# Pair propagator: Lehmann form, sum rule and pair gap

**Statement.** Let $H$ conserve particle number in a finite orbital basis, with normalised, nondegenerate $N$-electron ground state $|0\rangle$. For $p\neq q$ put $P=a_qa_p$, $P^\dagger=a_p^\dagger a_q^\dagger$ and $K(t)=-\tfrac{i}{\hbar}\langle 0|T\,P(t)P^\dagger(0)|0\rangle$, where $T$ exchanges pair operators without a sign. With $K(\omega)=\int dt\,e^{i\omega t}K(t)$ and $\eta\to0^+$,

$$K(\omega)=\sum_n\frac{|\langle n|P^\dagger|0\rangle|^2}{\hbar\omega-E_n(N{+}2)+E_0(N)+i\eta}-\sum_m\frac{|\langle m|P|0\rangle|^2}{\hbar\omega-E_0(N)+E_m(N{-}2)-i\eta}.$$

The residues in $\hbar\omega$ sum to $1-n_p-n_q$, where $n_p=\langle a_p^\dagger a_p\rangle$. The ground-state pair gap is $\Delta=E_0(N{+}2)+E_0(N{-}2)-2E_0(N)$.

**Model.** An aluminium nanograin is represented by two spin-degenerate levels, $\varepsilon_2-\varepsilon_1=d$, holding $N=2$ electrons, without a charging term. The assumed parameters are $d=$ 1.0 meV and pairing strength $g=$ 0.5 meV. The antisymmetrised elements are $\bar V_{k\uparrow k\downarrow,k'\uparrow k'\downarrow}=-g$ and those following by antisymmetry; the rest vanish. Then $\Delta=2\sqrt{d^2+g^2}$.

## Wrong attempt

*This derivation is wrong.* Write

$$H_{\rm int}=\tfrac12\sum_{pqrs}\bar V_{pq,rs}\,a_p^\dagger a_q^\dagger a_sa_r .\qquad\text{(W)}$$

With $b_k=a_{k\downarrow}a_{k\uparrow}$, the four orderings of each term are equal, so $H_{\rm int}=-2g\sum_{kk'}b_k^\dagger b_{k'}$. Diagonalisation gives $\Delta_{\rm wrong}=2\sqrt{d^2+4g^2}=$ 2.83 meV.

## Symptom

In the state $b_1^\dagger|{\rm vac}\rangle$ the interaction energy must equal $\bar V_{1\uparrow1\downarrow,1\uparrow1\downarrow}=-g$. The attempt gives $-2g$.

## Faulty line

Line (W) is at fault. Its factor $\tfrac12$ removes the double counting of $pq$ and $qp$, but $rs$ and $sr$ are still both counted. The correct form is

$$H_{\rm int}=\sum_{p<q}\sum_{r<s}\bar V_{pq,rs}a_p^\dagger a_q^\dagger a_sa_r=\tfrac14\sum_{pqrs}\bar V_{pq,rs}a_p^\dagger a_q^\dagger a_sa_r .$$

## Mended derivation

**Lehmann form.** Insert complete sets of $N\pm2$ states. For $t>0$ the phases are $e^{-i[E_n(N+2)-E_0(N)]t/\hbar}$; for $t<0$ they are $e^{-i[E_0(N)-E_m(N-2)]t/\hbar}$. Integrating over each half-line with a convergence factor $e^{-\eta|t|/\hbar}$ gives the two sums and their opposite signs.

**Sum rule.** By completeness the residues sum to $\langle PP^\dagger-P^\dagger P\rangle$. For $p\ne q$, $PP^\dagger=(1-\hat n_p)(1-\hat n_q)$ and $P^\dagger P=\hat n_p\hat n_q$. Their difference is $1-\hat n_p-\hat n_q$.

**Gap.** Subtracting the highest removal energy, $E_0(N)-E_0(N-2)$, from the lowest addition energy, $E_0(N+2)-E_0(N)$, gives $\Delta$.

For the grain, $H_{\rm int}=-g\sum_{kk'}b_k^\dagger b_{k'}$. Thus $E_0(0)=0$ and $E_0(4)=2(\varepsilon_1+\varepsilon_2)-2g$. For two electrons, the paired states give

$$\begin{pmatrix}2\varepsilon_1-g&-g\\-g&2\varepsilon_2-g\end{pmatrix},\qquad E_0(2)=\varepsilon_1+\varepsilon_2-g-\sqrt{d^2+g^2}.$$

This lies below the unpaired states with one electron in each level, at $\varepsilon_1+\varepsilon_2$. Hence $\Delta=2\sqrt{d^2+g^2}=$ 2.24 meV.

## Size of the error

| Quantity | Correct (meV) | Wrong (meV) |
|---|---:|---:|
| Pair gap $\Delta$ | 2.24 | 2.83 |
| Addition energy $E_0(4)-E_0(2)-(\varepsilon_1+\varepsilon_2)$ | 0.618 | 0.414 |

In this model the slip raises the gap by 0.592 meV, or 26.5 %, and lowers the pair addition energy by 0.204 meV.

The correct and wrong pair gaps coincide at $g=0$ and move apart as the pairing strength grows. Both are plotted against $g$ at fixed level spacing $d=$ 1.0 meV, and the vertical line marks the assumed $g=$ 0.5 meV.

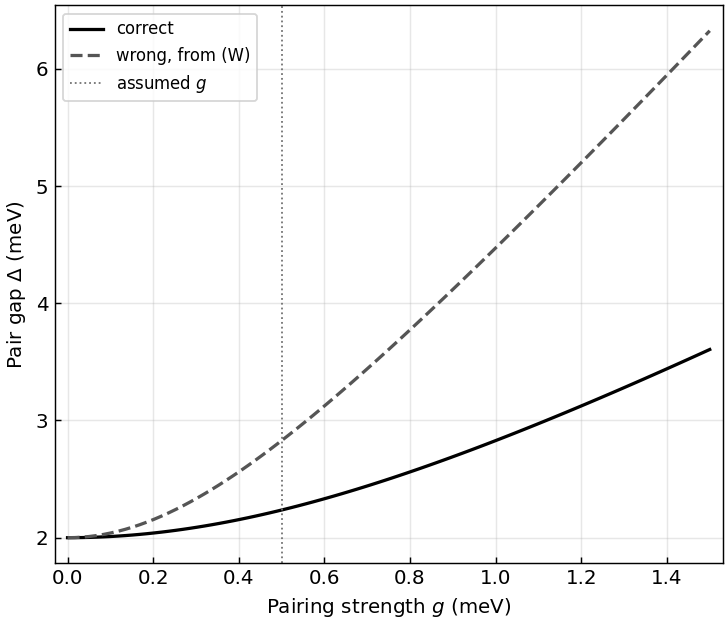

